**Student:** A silica microsphere in water works as an engine: a modulated optical trap lets its position spread at $T_h=$ 360 K and squeezes it at $T_c=$ 300 K. If I quadruple the drag on the hot branch and retune the branch durations for maximum power, surely the efficiency falls?

**Lecturer:** Fix the model first. Take one-dimensional overdamped motion in a harmonic trap of stiffness $k$, with Gaussian positions of standard deviation $w$ and constant drag coefficients $\zeta_h,\zeta_c$. Width $w$ moves linearly in time between $w_1$ and an assumed $w_2=2w_1$, taking $\tau_h$ out and $\tau_c$ back. Between branches, stiffness and bath temperature jump instantly at fixed $w$. Kinetic energy is left out of the heat balance.

Then $\zeta w\dot w=k_BT-kw^2$, and heat enters at the rate $kw\dot w=k_BT\,\dot w/w-\zeta\dot w^2$. Integrated, the heat absorbed and the heat released are

$$Q_h=T_h\Delta S-\frac{A_h}{\tau_h},\qquad Q_c=T_c\Delta S+\frac{A_c}{\tau_c},$$

with $\Delta S=k_B\ln 2$ and $A_i=\zeta_i(w_2-w_1)^2$. Each branch produces entropy $\Sigma_i/\tau_i$, where $\Sigma_i=A_i/T_i$.

**Student:** So more drag, more loss, less efficiency.

**Lecturer:** At fixed durations, yes: work $W=Q_h-Q_c$ and intake $Q_h$ drop by the same amount, and $W<Q_h$. But you retune. Let $W_0=(T_h-T_c)\Delta S$. For a given total time $\tau$, the Cauchy–Schwarz inequality makes the smallest loss $(\sqrt{A_h}+\sqrt{A_c})^2/\tau$, at $\tau_h:\tau_c=\sqrt{A_h}:\sqrt{A_c}$. Maximising $W/\tau$ over $\tau$ then sets the loss to $W_0/2$, whatever the drag.

**Student:** Then the drag drops out?

**Lecturer:** Not from the intake. Extra hot drag shifts more of that fixed loss to the hot branch, where it returns to the hot bath. Net intake falls and work stays put, so efficiency rises. Now calculate, with $\eta_C=1-T_c/T_h$ and hot share $x$:

$$\eta^*=\frac{W_0/2}{T_h\Delta S-xW_0/2}=\frac{\eta_C}{2-x\eta_C},\qquad x=\frac{\sqrt{\zeta_h}}{\sqrt{\zeta_h}+\sqrt{\zeta_c}},$$

$$P^*=\frac{W_0^2}{4(\sqrt{A_h}+\sqrt{A_c})^2}.$$

Start from an assumed $\zeta_h=\zeta_c$ and make one change at a time:

| Change | $x$ | $\eta^*$ (%) | $P^*$ / starting $P^*$ |
|---|---|---|---|
| none | 1/2 | 8.70 | 1 |
| $\zeta_h$ times 4 | 2/3 | 8.82 | 4/9 |
| $\zeta_h$ divided by 4 | 1/3 | 8.57 | 16/9 |
| sphere radius doubled | 1/2 | 8.70 | 1/2 |

The last row uses Stokes drag in unbounded water, so both drags double.

**Student:** Your starting case is symmetric. Shouldn't it give $1-\sqrt{T_c/T_h}$?

**Lecturer:** Equal drag isn't equal $\Sigma$, because $\Sigma_i=A_i/T_i$. Symmetric dissipation needs $\zeta_h/\zeta_c=T_h/T_c$, here 1.20. That change raises $\eta^*$ to

$$1-\sqrt{T_c/T_h}=\frac{\eta_C}{2}+\frac{\eta_C^2}{8}+\dots,$$

or 8.71%.

**Student:** Then I'll keep raising the hot drag.

**Lecturer:** Since $0<x<1$,

$$\frac{\eta_C}{2}<\eta^*<\frac{\eta_C}{2-\eta_C},$$

here between 8.33% and 9.09%. You approach the upper bound as $\zeta_h/\zeta_c\to\infty$; at fixed $\zeta_c$, $P^*$ then tends to zero.

Extra hot drag shifts more of the fixed loss to the hot branch, and so raises the efficiency at maximum power: the plot shows this as $\eta^*$ against $\zeta_h/\zeta_c$, with the baths held at $T_h=$ 360 K and $T_c=$ 300 K and the durations retuned at every point. The curve rises throughout, but flattens towards the two bounds at either end.

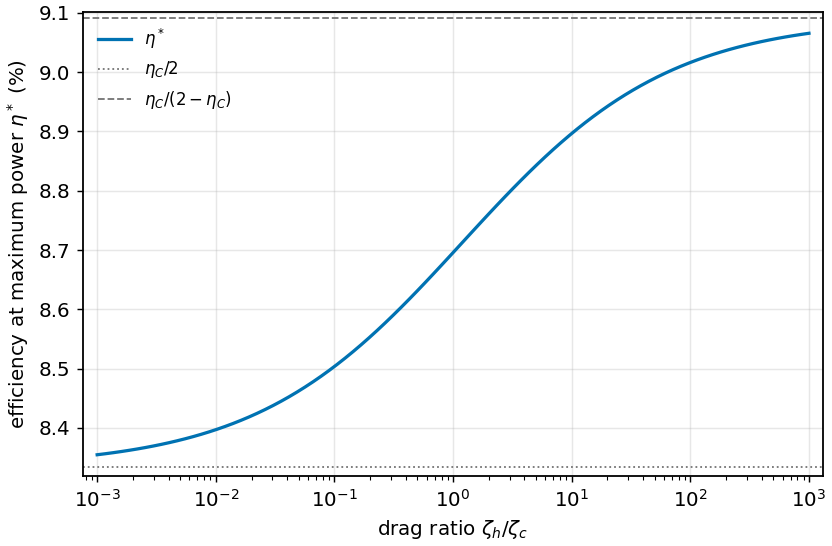

